\section*{Collective pinning length and depinning field of a wall in a doped film}

\subsection*{Problem}

A domain wall crosses a strip of a model epitaxial film of the GaMnAs kind, whose easy axis $z$ is the film normal. The strip has thickness $t=10\,\mathrm{nm}$ and width $w=10000\,\mathrm{nm}$. Mn ions occupy the cation sites independently, each site with probability $c=0.05$. The following parameters are assumed, so every numerical result belongs to the model:
\begin{itemize}
\item cation site density $n_0=20\,\mathrm{nm^{-3}}$,
\item exchange stiffness $A=1.0 \times 10^{-13}\,\mathrm{J/m}$,
\item mean uniaxial anisotropy $K=4000\,\mathrm{J/m^3}$,
\item saturation magnetisation $M_s=30000\,\mathrm{A/m}$.
\end{itemize}
Let $\theta$ be the angle between the magnetisation and $z$, and let a field $H$ point along $+z$. In SI units the energy density is
\begin{equation}
e=A(\nabla\theta)^2+k\,n(\mathbf r)\sin^2\theta-\mu_0M_sH\cos\theta ,
\label{eq:density}
\end{equation}
where $n(\mathbf r)$ is the local Mn density, $\bar n=cn_0$ its mean, and $k=K/\bar n$ the anisotropy energy per ion. The quantities $A$, $M_s$ and the azimuth of the magnetisation are uniform. The model has no magnetostatic or chiral exchange term, its edges do not pin, and its temperature is zero. The wall keeps the profile it has in the uniform film, is straight through the thickness, and has a small slope in the plane.

Adopt the following pinning criterion. The wall divides into independent segments. Each deforms by one pinning range and thereby lowers its random energy by one standard deviation. The segments take the length that gives the largest net gain per unit length, and the wall depins when the work of the field over such a deformation equals that gain.

\begin{enumerate}
\item[(a)] Find the line tension $E_l$ and the driving force per unit length.
\item[(b)] Show that the random energy of a straight segment of length $L$ has variance $WL$, and find $W$ and the pinning range $\xi$.
\item[(c)] Derive and evaluate the collective pinning length $L_c$ and the depinning field scale $H_{\rm dep}$.
\item[(d)] Find the numerical prefactors for a triangular deformation, compare them with a linear-response criterion, and check the premises.
\item[(e)] Find how $H_{\rm dep}$ changes when $t$, $A$ or $c$ is doubled.
\end{enumerate}

\subsection*{Solution}

\paragraph{(a) On the line tension.}
Let the wall run along $x$ and sit at $y=u$. For $n=\bar n$ and $H=0$, Eq.~\eqref{eq:density} is stationary when $A\,\partial_y^2\theta=K\sin\theta\cos\theta$. The solution with the up domain at $y<u$ is
\begin{equation}
\theta=2\arctan e^{(y-u)/\Delta},\qquad
\sin\theta=\operatorname{sech}\frac{y-u}{\Delta},\qquad
\Delta=\sqrt{A/K}.
\end{equation}
Exchange and anisotropy each contribute $K\sin^2\theta$ to the energy density, so the energy per unit area is $\sigma=2\int K\sin^2\theta\,dy=4\sqrt{AK}$. A wall of shape $u(x)$ has the area element $t\sqrt{1+u'^2}\,dx$. To second order in the slope its excess energy is $\tfrac12E_l\int u'^2dx$, with
\begin{equation}
E_l=\sigma t=4t\sqrt{AK}.
\end{equation}
The data give $\Delta=5\,\mathrm{nm}$, $\sigma=8.00 \times 10^{-5}\,\mathrm{J/m^2}$ and $E_l=8.00 \times 10^{-13}\,\mathrm{J/m}$.

\paragraph{On the factor 2 in the drive.}
Advancing the wall by $u$ turns the magnetisation from $-M_s$ to $+M_s$ in a cross-section $tu$. The Zeeman energy per unit length falls by $2\mu_0M_stHu$, so the force per unit length, directed along $+y$, is
\begin{equation}
p=2\mu_0M_stH .
\label{eq:drive}
\end{equation}

\paragraph{(b) On why the variance grows as $L$.}
The occupation of one site has variance $c(1-c)$, and different sites are independent. When the site spacing is small compared with $\Delta$, sums over sites become integrals, and the fluctuation $\delta n=n-\bar n$ obeys
\begin{equation}
\langle\delta n(\mathbf r)\,\delta n(\mathbf r')\rangle=\bar n(1-c)\,\delta^3(\mathbf r-\mathbf r').
\end{equation}
Angle brackets denote the average over dopant arrangements. By Eq.~\eqref{eq:density}, the random energy per unit length of wall is
\begin{equation}
V(x,u)=k\int dy\,dz\;\delta n(\mathbf r)\operatorname{sech}^2\frac{y-u}{\Delta}.
\end{equation}
Its mean is zero, and its correlator is $\langle V(x,u)V(x',u')\rangle=R(u-u')\,\delta(x-x')$ with
\begin{equation}
R(u)=k^2\bar n(1-c)\,t\int_{-\infty}^{\infty}\operatorname{sech}^2\frac{y}{\Delta}\,\operatorname{sech}^2\frac{y-u}{\Delta}\,dy .
\label{eq:corr}
\end{equation}
The variance of $\int_0^LV\,dx$ is a double integral over $x$ and $x'$. The delta function removes one integration and leaves $R(0)L$. With $\int\operatorname{sech}^4\eta\,d\eta=4/3$ over the real line,
\begin{equation}
W=R(0)=\tfrac43\,k^2\bar n(1-c)\,t\Delta .
\label{eq:W}
\end{equation}
Here $\bar n=1.00 \times 10^{27}\,\mathrm{m^{-3}}$ and $k=4.00 \times 10^{-24}\,\mathrm{J}$, so $W=1.01 \times 10^{-36}\,\mathrm{J^2/m}$.

\paragraph{On why point defects have a finite range.}
The random force per unit length is $f=-\partial V/\partial u$, and at fixed $u$ its correlator is $-R''(0)\,\delta(x-x')$. Define the pinning range by $\xi^2=-R(0)/R''(0)$, so that
\begin{equation}
\langle f(x)f(x')\rangle=\frac{W}{\xi^2}\,\delta(x-x').
\label{eq:force}
\end{equation}
Differentiating Eq.~\eqref{eq:corr} twice and integrating by parts produces the integral $\int(d\operatorname{sech}^2\eta/d\eta)^2d\eta=16/15$. Hence
\begin{equation}
\xi^2=\frac{4/3}{16/15}\,\Delta^2=\frac54\,\Delta^2,\qquad \xi=5.59\,\mathrm{nm}.
\label{eq:xi}
\end{equation}
The range comes from the wall profile: an ion acts on the wall for as long as it lies within it.

\paragraph{(c) On why the wall has to bend.}
By Eq.~\eqref{eq:force}, the total random force on a rigid segment has the root mean square $\sqrt{WL}/\xi$, whereas the drive is $pL$. The two are equal at the field
\begin{equation}
H_{\rm rig}(L)=\frac{1}{2\mu_0M_st\,\xi}\sqrt{\frac WL}.
\label{eq:rigid}
\end{equation}
For the full strip, $\mu_0H_{\rm rig}(w)=0.0949\,\mathrm{mT}$, and this field tends to zero as $w\to\infty$. In this balance a threshold independent of the width therefore requires parts of the wall to adjust separately to the disorder.

\paragraph{On the two competing energies.}
Deform a segment as $u=\xi\varphi(s)$, where $s=x/L$ and the shape $\varphi$ vanishes at both ends and has maximum 1. The elastic cost is
\begin{equation}
U_{\rm el}=a\,\frac{E_l\xi^2}{L},\qquad a=\frac12\int_0^1\varphi'(s)^2\,ds .
\end{equation}
The random energy changes by $\int_0^L[V(x,u(x))-V(x,0)]\,dx$. This change has zero mean and the variance
\begin{equation}
2\int_0^L[W-R(u(x))]\,dx=b^2WL,\qquad
b^2=2\int_0^1\Big[1-\frac{R(\xi\varphi(s))}{W}\Big]ds .
\label{eq:b}
\end{equation}
Because $\xi/\Delta$ is fixed by Eq.~\eqref{eq:xi}, both $a$ and $b$ are pure numbers set by the shape $\varphi$. The cost falls as $1/L$ and the gain $b\sqrt{WL}$ rises as $\sqrt L$, so they cross once. Define $L_c$ and the energy $U_c$ by the crossing with both coefficients set to one:
\begin{equation}
U_c=\frac{E_l\xi^2}{L_c}=\sqrt{WL_c}
\quad\Longrightarrow\quad
L_c=\left(\frac{E_l^2\xi^4}{W}\right)^{1/3}.
\label{eq:Lc}
\end{equation}

\paragraph{On why this length sets the threshold.}
With $\lambda=L/L_c$, the net gain per unit length is
\begin{equation}
g=\frac{b\sqrt{WL}-U_{\rm el}}{L}=\frac{U_c}{L_c}\left(b\lambda^{-1/2}-a\lambda^{-2}\right).
\end{equation}
It is negative for short segments, which are too stiff, and tends to zero for long ones, which average the disorder out. Setting $dg/d\lambda=0$ gives $\lambda^{3/2}=4a/b$, so the maximum lies at
\begin{equation}
L_*=\Big(\frac{4a}{b}\Big)^{2/3}L_c,\qquad
g_*=\frac{3b}{4}\Big(\frac{b}{4a}\Big)^{1/3}\frac{U_c}{L_c}.
\label{eq:opt}
\end{equation}
The work of the field per unit length over the deformation is $p\,\xi\bar\varphi$, with $\bar\varphi=\int_0^1\varphi\,ds$. Equating it to $g_*$ and using Eq.~\eqref{eq:drive} gives the threshold
\begin{equation}
H_*=C\,H_{\rm dep},\qquad C=\frac{3b}{4\bar\varphi}\Big(\frac{b}{4a}\Big)^{1/3},
\label{eq:C}
\end{equation}
in which all the dimensional quantities are collected in
\begin{equation}
H_{\rm dep}=\frac{E_l\,\xi}{2\mu_0M_st\,L_c^2}
=\frac{W^{2/3}E_l^{-1/3}\xi^{-5/3}}{2\mu_0M_st}.
\label{eq:Hdep}
\end{equation}
The shape changes $C$ and leaves the exponents untouched. Equations~\eqref{eq:rigid} and \eqref{eq:Lc} also give $H_{\rm dep}=H_{\rm rig}(L_c)$. This explains the negative power of $E_l$: a stiffer line averages the random force over a greater length.

\paragraph{On the numbers and their units.}
Equation~\eqref{eq:Lc} gives
\begin{equation}
L_c=\left[\frac{(8.00 \times 10^{-13}\,\mathrm{J/m})^2\,(5.59 \times 10^{-9}\,\mathrm{m})^4}{1.01 \times 10^{-36}\,\mathrm{J^2/m}}\right]^{1/3}=85.1\,\mathrm{nm},
\end{equation}
since the bracket has the unit $\mathrm{m^3}$. With $E_l/t=\sigma$ and $1\,\mathrm{J/(A\,m^2)}=1\,\mathrm T$, Eq.~\eqref{eq:Hdep} gives
\begin{equation}
\mu_0H_{\rm dep}=\frac{(8.00 \times 10^{-5}\,\mathrm{J/m^2})(5.59 \times 10^{-9}\,\mathrm{m})}{2\,(30000\,\mathrm{A/m})(8.51 \times 10^{-8}\,\mathrm{m})^2}=1.03\,\mathrm{mT},
\end{equation}
or $H_{\rm dep}=819\,\mathrm{A/m}$. The pinning energy scale is $U_c=1.83\,\mathrm{meV}$, which equals $k_BT$ at $T=21.3\,\mathrm K$.

\paragraph{(d) On the size of the prefactors.}
The triangle $\varphi=1-2\,|s-\tfrac12|$ has $a=2$ and $\bar\varphi=1/2$. Its displacements are spread uniformly between $0$ and $\xi$, so the average of Eq.~\eqref{eq:corr} over $u$ turns Eq.~\eqref{eq:b} into
\begin{equation}
b^2=2-\frac{3}{2s_0}\int_{-\infty}^{\infty}\operatorname{sech}^2\eta\,\big[\tanh\eta-\tanh(\eta-s_0)\big]\,d\eta ,\qquad s_0=\frac{\xi}{\Delta}.
\end{equation}
Numerical integration gives $b=0.531$. Equations~\eqref{eq:opt} and \eqref{eq:C} then give $L_*=6.10\,L_c=519\,\mathrm{nm}$, $C=0.323$ and $\mu_0H_*=0.332\,\mathrm{mT}$.

Which segment length gains most from the disorder? The plot shows the random gain, the elastic cost and their difference $g$, all per unit length, against $L/L_c$ for the triangle with $a=2$ and $b=0.531$. The net gain is negative below $L=2.42\,L_c$, reaches at $L_*$ the maximum $g_*=0.161\,U_c/L_c$ that sets the threshold, and then falls slowly towards the curve of the random gain as the elastic cost dies away.

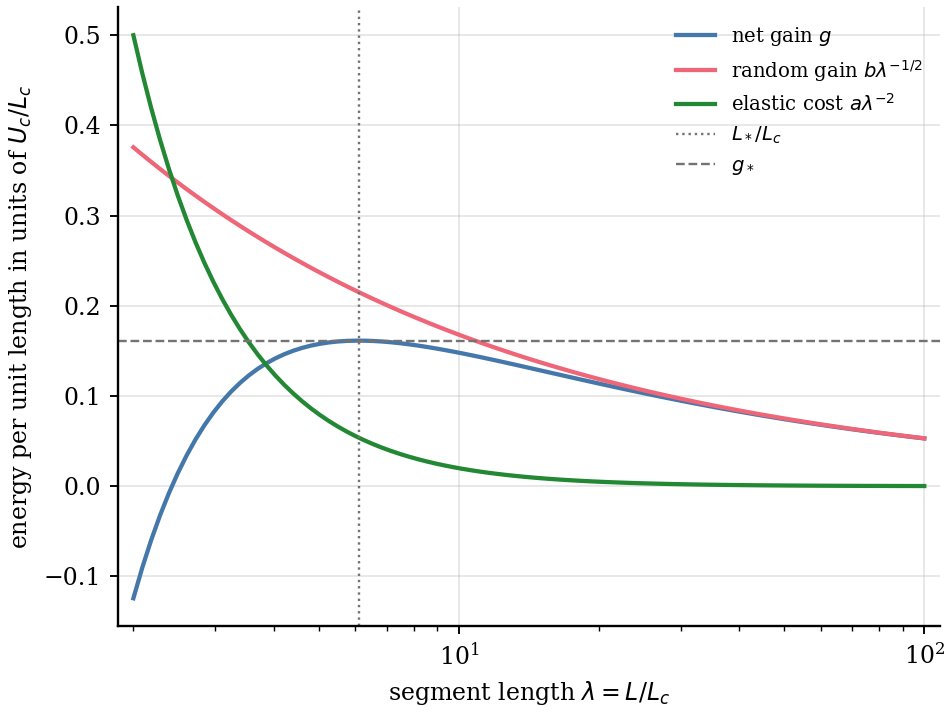

\paragraph{On reaching the same scales without a trial shape.}
Clamp a segment at $x=0$ and $x=L$. For $|u|\ll\xi$ the random force can be evaluated at $u=0$, and force balance reads $-E_lu''=f(x)+p$. The function $G(x)=\tfrac12\min(x,L-x)$ vanishes at both ends and satisfies $-G''=\delta(x-L/2)$, so
\begin{equation}
u(L/2)=\frac1{E_l}\int_0^LG(x)\,[f(x)+p]\,dx .
\end{equation}
The integrals $\int_0^LG\,dx=L^2/8$ and $\int_0^LG^2dx=L^3/48$, together with Eq.~\eqref{eq:force}, give the mean and the variance of the midpoint displacement:
\begin{equation}
\langle u\rangle=\frac{pL^2}{8E_l},\qquad
\operatorname{Var}u=\frac{WL^3}{48\,E_l^2\xi^2}=\frac{\xi^2}{48}\Big(\frac{L}{L_c}\Big)^3 .
\end{equation}
As a second criterion, define $L_1$ as the length at which this linear-response variance reaches $\xi^2$, and $H_1$ as the field at which the mean displacement of that segment reaches $\xi$. Then
\begin{equation}
L_1=48^{1/3}L_c=309\,\mathrm{nm},\qquad
\mu_0H_1=\frac{8}{48^{2/3}}\,\mu_0H_{\rm dep}=0.623\,\mathrm{mT}.
\end{equation}
Both criteria return the combinations \eqref{eq:Lc} and \eqref{eq:Hdep}, but their fields differ by the factor $H_1/H_*=1.88$. The argument thus fixes the scales and the exponents, while the prefactor belongs to the criterion chosen.

\paragraph{On the premises.}
The relative variance of the Mn count in a volume $t\Delta^2$ is $1/N$, where
\begin{equation}
N=\frac{\bar n\,t\Delta^2}{1-c}=263.
\end{equation}
The anisotropy therefore fluctuates by the fraction $N^{-1/2}=0.0616$ on the scale of the profile. The field is the fraction $H_{\rm dep}/H_K=0.00386$ of the anisotropy field $H_K=\frac{2}{\mu_0M_s}K$. Both perturbations of the profile are small. So are the slope scale $\xi/L_c=0.0657$ and the ratio of site spacing to wall width, $n_0^{-1/3}/\Delta=0.0737$.

A displacement $\xi$ that varies across the thickness of a piece of length $L_c$ has the energy scale $\sigma(\xi/t)^2tL_c=(L_c/t)^2U_c=72.5\,U_c$. This far exceeds the pinning energy scale, in keeping with a wall that is straight through the thickness. Finally, the strip holds $w/L_*=19$ segments, so the length selected by the criterion fits into it.

\paragraph{(e) On what is held fixed.}
The law $H_{\rm dep}\propto W^{2/3}E_l^{-1/3}$ holds at fixed $\xi$, $M_s$ and $t$. A change of one film parameter can move several of these quantities together. Inserting $E_l=4t\sqrt{AK}$, $\Delta=\sqrt{A/K}$ and Eqs.~\eqref{eq:W} and \eqref{eq:xi} into Eqs.~\eqref{eq:Lc} and \eqref{eq:Hdep} gives
\begin{equation}
L_c=\Delta\Big(\frac{75N}{4}\Big)^{1/3},\qquad
H_{\rm dep}=\frac{\sqrt5}{2}\,H_K\Big(\frac{75N}{4}\Big)^{-2/3}.
\end{equation}
Doubling $t$ doubles $N$ and multiplies $H_{\rm dep}$ by $2^{-2/3}=0.630$. Doubling $A$ also doubles $N$ and gives the same factor. The factor $E_l^{-1/3}$ taken alone would give $2^{-1/6}=0.891$; the rest arises because $W$ and $\xi$, like $E_l$, grow as $\sqrt A$.

The effect of doubling $c$ depends on which quantities stay fixed. At fixed $A$, $K$ and $M_s$, the same anisotropy is shared among more ions, and $H_{\rm dep}\propto[(1-c)/c]^{2/3}$ changes by the factor $0.608$. At fixed $A$, fixed $k$ and fixed moment per ion, $K$ and $M_s$ are both proportional to $c$. Then $H_K$ and $\bar n\Delta^2$ are constant, and $H_{\rm dep}\propto(1-c)^{2/3}$ changes by the factor $0.965$.